# Rayleigh fractionation of a well-mixed melt

When the two components of a melt evaporate in a ratio different from the ratio in which they are present, the composition of the melt drifts, and so does that of the vapour. A film grown from this vapour stores the drift as a gradient through its thickness. At each **Predict** stop in the derivation of that gradient, write down an answer before reading on.

## 1. Notation and premises

The melt contains $N_A$ atoms of species A and $N_B$ atoms of species B, both treated as continuous variables. The total number and the fraction of A are

$$N=N_A+N_B,\qquad x=\frac{N_A}{N}.$$

All compositions are atomic fractions. A subscript 0 marks the start of the run, and $0<x_0<1$. The flux $J_i$ is the number of atoms of species $i$ that leave unit area of the melt in unit time, counted positive outward. The evaporating area is $S$, the temperature is $T$, the atomic masses are $m_i$, and $k$ is Boltzmann's constant.

- **P1, mixing.** The charge is liquid and has one composition and one temperature throughout, its surface included.
- **P2, no replenishment.** Nothing is fed to the melt, nothing is exchanged with the crucible, and no evaporated atom returns.
- **P3, emission.** The vapour that would be in equilibrium with the melt is a classical ideal gas of single atoms. An atom of species $i$ that strikes the melt condenses with a probability $\alpha_i$ independent of its speed and direction. Emission is set by the state of the melt, whether or not vapour stands above it.
- **P4, constant relative volatility.** The positive ratio $Z$ defined in Section 3 keeps one value during the run.
- **P5, collection.** Seen from the substrate, the melt is a point source. The substrate is small and faces the melt at a fixed distance $L$ along the surface normal. Atoms fly in straight lines, their flight time is taken as zero, and all that arrive stick.
- **P6, burial.** Atoms stay at the height in the film at which they land, and each occupies the same volume $\Omega$, whatever its species.

## 2. The flux of one component

Imagine first that the melt is enclosed with its equilibrium vapour. Write the partial pressure of species $i$ as

$$p_i=\gamma_i x_i p_i^\circ ,$$

where $x_A=x$, $x_B=1-x$, and $p_i^\circ$ is the vapour pressure of the pure liquid at $T$. This equation defines the activity coefficient $\gamma_i$. An ideal solution, which obeys Raoult's law, has $\gamma_i=1$.

> **Predict.** Two ideal gases have the same pressure and temperature, but the atoms of one are four times as heavy. What is the ratio of the rates at which they strike a wall?

By P3 the number density is $n_i=p_i/kT$, and the velocity component $v$ toward the surface has the Maxwell distribution. Atoms with a given $v>0$ reach the surface within a time $dt$ if they start within a distance $v\,dt$ of it. The number arriving per unit area and time is therefore

$$\Phi_i=n_i\int_0^\infty v\,\sqrt{\frac{m_i}{2\pi kT}}\;e^{-m_iv^2/2kT}\,dv .$$

The substitution $w=m_iv^2/2kT$ gives $v\,dv=(kT/m_i)\,dw$, and the integral of $e^{-w}$ from zero to infinity is 1. Hence

$$\Phi_i=n_i\sqrt{\frac{kT}{2\pi m_i}}=\frac{p_i}{\sqrt{2\pi m_ikT}} .$$

The gas with four times the atomic mass strikes the wall half as often.

Of the arriving atoms, $\alpha_i\Phi_i$ condense per unit area and time. In equilibrium the melt neither gains nor loses atoms of either species, so it emits at this same rate. Now remove the vapour. By P3 the emission is unchanged, and by P2 there is no return flux to subtract. The result is the Hertz–Knudsen law for one component of a solution:

$$J_i=K_i\,x_i,\qquad K_i=\frac{\alpha_i\gamma_i\,p_i^\circ}{\sqrt{2\pi m_ikT}} . \tag{1}$$

Premise P1 enters here, because it lets the fraction $x_i$ at the surface be identified with that of the whole melt.

## 3. The composition of the vapour

Divide the flux of A by that of B. The factor $\sqrt{2\pi kT}$ cancels, and $x_A/x_B=N_A/N_B$, so

$$\frac{J_A}{J_B}=Z\,\frac{N_A}{N_B},\qquad Z=\frac{K_A}{K_B}=\frac{\alpha_A\gamma_A\,p_A^\circ}{\alpha_B\gamma_B\,p_B^\circ}\sqrt{\frac{m_B}{m_A}} . \tag{2}$$

The number $Z$ is the relative volatility. A sufficient condition for P4 is that the temperature is fixed and the ratio $\alpha_A\gamma_A/\alpha_B\gamma_B$ does not vary over the compositions through which the melt passes. Exchanging the labels A and B replaces $Z$ by $1/Z$.

> **Predict.** Let $y$ be the fraction of A among the atoms leaving at a given instant. Is $y$ equal to $Zx$?

It is not, since $Zx$ could exceed 1. Equation (2) multiplies the ratio of A to B by $Z$, and the fraction has to be found from that ratio:

$$\frac{y}{1-y}=Z\,\frac{x}{1-x},\qquad y=\frac{J_A}{J_A+J_B}=\frac{Zx}{1+(Z-1)x} . \tag{3}$$

Subtracting $x$ and putting the terms over a common denominator gives

$$y-x=\frac{(Z-1)\,x(1-x)}{1+(Z-1)x} . \tag{4}$$

The denominator equals $Zx+(1-x)$ and is positive. For $0<x<1$, the departing atoms are thus richer in A than the melt when $Z>1$, poorer when $Z<1$, and of the same composition when $Z=1$.

## 4. The atoms left in the melt

By P2, each population falls at the rate at which its atoms cross the surface:

$$\frac{dN_A}{dt}=-SJ_A=-SK_A\frac{N_A}{N},\qquad \frac{dN_B}{dt}=-SJ_B=-SK_B\frac{N_B}{N} . \tag{5}$$

> **Predict.** Each rate is proportional to the population itself. Does each population decay exponentially in time? If not, what operation makes the pair easy to integrate?

Even with $S$ and $K_i$ fixed, the coefficient $SK_i/N$ grows as the melt shrinks, so the decay is not exponential. The troublesome factor $S/N$ is, however, common to both equations, and division removes it. Since $N_B$ decreases steadily, it can replace time as the independent variable:

$$\frac{dN_A}{dN_B}=\frac{J_A}{J_B}=Z\,\frac{N_A}{N_B} .$$

While both populations are positive, the variables separate:

$$\frac{dN_A}{N_A}=Z\,\frac{dN_B}{N_B} .$$

In every short interval, the fractional loss of A is $Z$ times the fractional loss of B. By P4, $Z$ can be taken outside the integral from the initial state to the present one:

$$\int_{N_{A0}}^{N_A}\frac{dN_A'}{N_A'}=Z\int_{N_{B0}}^{N_B}\frac{dN_B'}{N_B'},\qquad \ln\frac{N_A}{N_{A0}}=Z\ln\frac{N_B}{N_{B0}} .$$

Taking the exponential of both sides gives the **Rayleigh law**:

$$\boxed{\;\frac{N_A}{N_{A0}}=\left(\frac{N_B}{N_{B0}}\right)^{Z}\;} \tag{6}$$

Neither the time nor the area appears in it. The melt follows the same path in the $(N_A,N_B)$ plane even if its area changes during the run, or if both fluxes are multiplied by a common factor that depends on time.

> **Predict.** Take $Z=2$. When half of the B atoms have gone, what fraction of the A atoms is left? Does A run out before B?

The fraction left is $(1/2)^2=1/4$. Species A does not run out first: the right side of (6) is positive as long as $N_B$ is positive, so the two populations reach zero together.

## 5. The melt as the charge is used up

Let $u=N_B/N_{B0}$ be the surviving fraction of B, which runs from 1 down to 0. With $N_{A0}=x_0N_0$ and $N_{B0}=(1-x_0)N_0$, equation (6) gives

$$N_A=N_0\,x_0u^Z,\qquad N_B=N_0\,(1-x_0)\,u .$$

The fraction of all atoms that has evaporated, $f=1-N/N_0$, is then

$$f=1-x_0u^Z-(1-x_0)\,u . \tag{7}$$

Its derivative, $df/du=-[Zx_0u^{Z-1}+1-x_0]$, is negative. Each $f$ between 0 and 1 therefore belongs to one value of $u$, and $u$ can serve as the parameter of the whole run.

The ratio of the two populations gives the composition of the melt:

$$\frac{x}{1-x}=\frac{x_0}{1-x_0}\,u^{Z-1},\qquad x=\frac{x_0u^{Z-1}}{x_0u^{Z-1}+1-x_0} . \tag{8}$$

> **Predict.** Can $u$ be eliminated to give a direct relation between $f$ and $x$? Which value of $Z$ needs separate treatment?

For $Z=1$, equation (8) says that $x=x_0$ throughout, so $x$ carries no information about $f$. For $Z\ne1$, solve (8) for $u$:

$$u=\left[\frac{x\,(1-x_0)}{x_0\,(1-x)}\right]^{1/(Z-1)} .$$

Counting the B atoms in two ways gives $(1-x)N=(1-x_0)N_0u$, that is, $1-f=u\,(1-x_0)/(1-x)$. Insert $u$ and add the exponents, using $1+1/(Z-1)=Z/(Z-1)$:

$$1-f=\left(\frac{x}{x_0}\right)^{1/(Z-1)}\left(\frac{1-x_0}{1-x}\right)^{Z/(Z-1)} . \tag{9}$$

This is the Rayleigh law written for the composition. It tells how much of the charge remains when the melt has reached a chosen $x$.

## 6. From the melt to the film

> **Predict.** The two species have different masses and mean speeds. Does the substrate intercept the same fraction of each?

It does. The equilibrium velocity distribution is isotropic, and an atom moving at an angle $\theta$ to the normal approaches the surface with $\cos\theta$ times its speed. The arrivals from a solid angle $d\omega$ are therefore proportional to $\cos\theta\,d\omega$, whatever the mass. Since $\alpha_i$ is independent of direction, detailed balance gives the emission the same angular law. The integral over the hemisphere is

$$2\pi\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\pi ,$$

so a fraction $\cos\theta\,d\omega/\pi$ of either species leaves into $d\omega$. By P5, a substrate element of area $dA$ lies at $\theta=0$ and subtends $d\omega=dA/L^2$. It collects the fraction $dA/\pi L^2$ of both species, and the layer being deposited has the composition $y$ of the departing atoms.

When $fN_0$ atoms have evaporated, the film holds $fN_0/\pi L^2$ atoms per unit area. By P6 its surface then stands at the height

$$h=Hf,\qquad H=\frac{\Omega N_0}{\pi L^2}, \tag{10}$$

measured from the substrate. The length $H$ is the thickness that the whole charge would give.

Because buried atoms do not move, the layer at height $h$ keeps the composition with which it was laid down. Combining (7) with (10), and (3) with (8), gives the **composition profile** in parametric form:

$$\boxed{\;\frac{h}{H}=1-x_0u^Z-(1-x_0)\,u,\qquad y=\frac{Zx_0u^{Z-1}}{Zx_0u^{Z-1}+1-x_0}\;} \tag{11}$$

The two numbers $x_0$ and $Z$ fix $y$ as a function of $h/H$. The size of the charge, the distance and the atomic volume set the scale $H$ and leave the shape unchanged.

The first layer, at $u=1$, has

$$y_0=\frac{Zx_0}{1+(Z-1)x_0} .$$

By (3) and (8), the ratio $y/(1-y)$ equals its initial value times $u^{Z-1}$. For $Z\ne1$, the layer of a chosen composition $y$ is therefore found by putting

$$u=\left[\frac{y\,(1-y_0)}{y_0\,(1-y)}\right]^{1/(Z-1)} \tag{12}$$

into the first of equations (11).

> **Predict.** For $Z=2$, equation (7) is a quadratic in $u$. Use it to find $y$ explicitly as a function of height.

The quadratic is $x_0u^2+(1-x_0)u-(1-f)=0$, and its non-negative root satisfies

$$2x_0u+1-x_0=\sqrt{(1-x_0)^2+4x_0(1-f)} .$$

The left side is the denominator of $y$ in (11), and the numerator of $1-y$ is $1-x_0$. For $Z=2$, then,

$$y=1-\frac{1-x_0}{\sqrt{(1-x_0)^2+4x_0\,(1-h/H)}} .$$

## 7. Reading the profile

### The gradient

> **Predict.** For $Z>1$ the vapour is richer in A than the melt. Does the fraction of A in the film rise or fall with height?

A fraction $y$ of the departing atoms is A, so $d(xN)=y\,dN$. Expanding the left side gives $N\,dx=(y-x)\,dN$. With $N=N_0(1-f)$ and $dN=-N_0\,df$, this becomes

$$\frac{dx}{df}=-\frac{y-x}{1-f} .$$

Differentiating (3) gives $dy/dx=Z/[1+(Z-1)x]^2$. The chain rule, with (4) and (10), then yields

$$\frac{dy}{dh}=-\frac{1}{H}\,\frac{Z(Z-1)\,x(1-x)}{(1-f)\,[1+(Z-1)x]^3} . \tag{13}$$

For $Z>1$ the fraction of A falls steadily with height, because the preferential loss of A depletes the melt that supplies the later layers. As the charge runs out, $u^{Z-1}\to0$, and (11) gives $y\to0$. For $Z<1$ the gradient is positive, $u^{Z-1}$ grows without bound, and $y\to1$. In both cases the composition of the last layer tends to that of the pure, less volatile component.

### The mean composition

> **Predict.** If the whole charge is evaporated, what is the mean composition of the film?

Let $\bar y$ be the average of $y$ over a film grown up to the evaporated fraction $f$. Since $y\,df=-dN_A/N_0$, the integral counts the A atoms that have left:

$$\bar y=\frac1f\int_0^f y\,df'=\frac{N_{A0}-N_A}{fN_0}=\frac{x_0\,(1-u^Z)}{f} . \tag{14}$$

At $f=1$, where $u=0$, this gives $\bar y=x_0$. The complete film has the composition of the charge on average, although it is graded for any $Z\ne1$.

For a run stopped earlier, conservation of A reads $x_0=(1-f)x+f\bar y$, or

$$\bar y-x_0=\frac{1-f}{f}\,(x_0-x) .$$

When $Z>1$, equation (8) gives $x<x_0$, so the partial film is richer in A than the charge was.

### The layer that matches the charge

For $Z>1$ the profile starts above $x_0$ and falls steadily to zero, so it crosses $x_0$ once. For $Z<1$ it starts below $x_0$ and rises to 1, again with one crossing. By (3) and (8),

$$\frac{y}{1-y}=Z\,u^{Z-1}\,\frac{x_0}{1-x_0} ,$$

and $y=x_0$ requires $Zu^{Z-1}=1$. At that point $u^Z=u/Z$, so (11) gives

$$u_*=Z^{-1/(Z-1)},\qquad \frac{h_*}{H}=1-u_*\left(1-x_0+\frac{x_0}{Z}\right). \tag{15}$$

## 8. Restoring the time

Add the premise that $S$, $K_A$ and $K_B$ are each constant.

> **Predict.** Which linear combination of $N_A$ and $N_B$ falls at a constant rate?

Divide each of equations (5) by its own $K_i$ and add them. The fractions $N_A/N$ and $N_B/N$ sum to 1, which leaves

$$\frac{d}{dt}\left(\frac{N_A}{K_A}+\frac{N_B}{K_B}\right)=-S .$$

Integrate from $t=0$, and insert $K_A=ZK_B$ and the populations of Section 5:

$$t=\frac{N_0}{SK_B}\left[\frac{x_0}{Z}\,(1-u^Z)+(1-x_0)(1-u)\right]. \tag{16}$$

Setting $u=0$ shows that the charge is exhausted at the finite time $t_e=N_0(1-x_0+x_0/Z)/SK_B$.

The range of validity of each result is set by the premises it used. The Rayleigh law (6) needs the balance P2 and the flux ratio (2) with the constant $Z$ of P4; premises P1 and P3 supplied that ratio. The film profile (11) needs P5 and P6 as well. The time (16) needs, in addition, the constant area and coefficients of this section.

## 9. Numerical illustration: a Permalloy charge at 1900 K

Take a Permalloy charge, specified here as 1 g of nickel–iron alloy with an iron atomic fraction $x_0$ of 0.2, held at 1900 K. Let A be iron and B nickel, with given atomic masses of 55.845 amu and 58.693 amu. The evaporating area is fixed at 1 cm², and the substrate is 30 cm away.

The charge is represented by a model melt that obeys P1 to P6, with these assumed parameters:

- pure-liquid vapour pressures of 10 Pa for A and 5 Pa for B;
- activity coefficients of 1 and condensation probabilities of 1 for both species, at all compositions;
- a volume of 0.012 nm³ per atom in the film.

The results below belong to this model and are not measured properties of Permalloy.

> **Predict.** Is the first layer richer or poorer in iron than the charge? Does the layer that matches the charge lie below or above the middle of the complete film?

**Scales.** Equation (1) gives 8.09 × 10²² atoms per square metre per second for $K_A$, and 3.94 × 10²² in the same unit for $K_B$. By (2), $Z$ is the pressure ratio 2 times the mass factor 1.025, or 2.050. Dividing the mass of the charge by the mean atomic mass $x_0m_A+(1-x_0)m_B$ gives an $N_0$ of 1.04 × 10²² atoms. By (10), the full thickness $H$ is 440 nm.

**Profile.** For each $f$ in the table, equation (7) is solved for $u$. Equations (10), (8), (11), (14) and (16) then give the height, the three iron fractions and the time. The entry for $\bar y$ in the first row and those for $x$ and $y$ in the last are limits.

| $f$ | $u$ | $h$ (nm) | melt, $x$ | layer, $y$ | film mean, $\bar y$ | $t$ (s) |
|---|---|---|---|---|---|---|
| 0 | 1 | 0 | 0.200 | 0.339 | 0.339 | 0 |
| 0.25 | 0.785 | 110 | 0.162 | 0.285 | 0.313 | 551 |
| 0.5 | 0.551 | 220 | 0.118 | 0.215 | 0.282 | 1120 |
| 0.75 | 0.292 | 330 | 0.064 | 0.123 | 0.245 | 1720 |
| 0.9 | 0.122 | 396 | 0.027 | 0.053 | 0.219 | 2100 |
| 1 | 0 | 440 | 0 | 0 | 0.200 | 2360 |

Since $Z>1$, the first layer is richer in iron than the charge, with a fraction of 0.339 against 0.200. By (13), the iron fraction initially falls by 4.42 × 10⁻⁴ per nanometre. By (15), the layer that matches the charge is laid down when $u$ is 0.505. It lies at 240 nm, or 0.547 of the full thickness, which is above the middle.

The iron fraction $y$ of the layer drops through the value of the charge at this height and goes on toward zero, whereas the film mean $\bar y$ stays above that value until the charge is exhausted. The figure shows both against $f=h/H$, together with the fraction $x$ in the melt, for $x_0$ = 0.2 and $Z$ = 2.050. Each layer is richer in iron than the melt that supplies it, so the melt is depleted throughout the run.

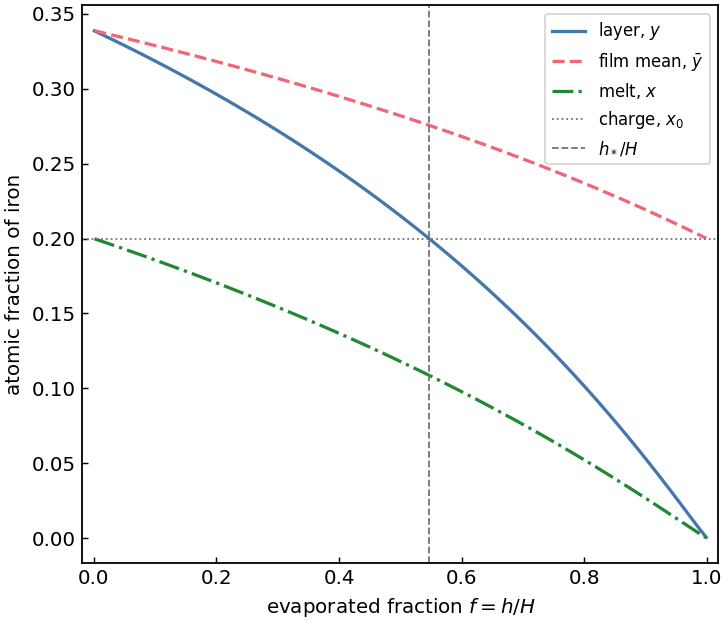

> **Predict.** The iron fraction is allowed to fall by at most 0.02 between the bottom and the top of the film. Which equations give the point at which the run has to stop?

The top layer may have an iron fraction as low as 0.319. Equation (12) turns this into a value of 0.917 for $u$, and (7) gives an evaporated fraction of 0.0986. By (10) and (16), the model run has to stop after 215 s, when 9.86 percent of the atoms in the charge have evaporated and the film is 43.3 nm thick.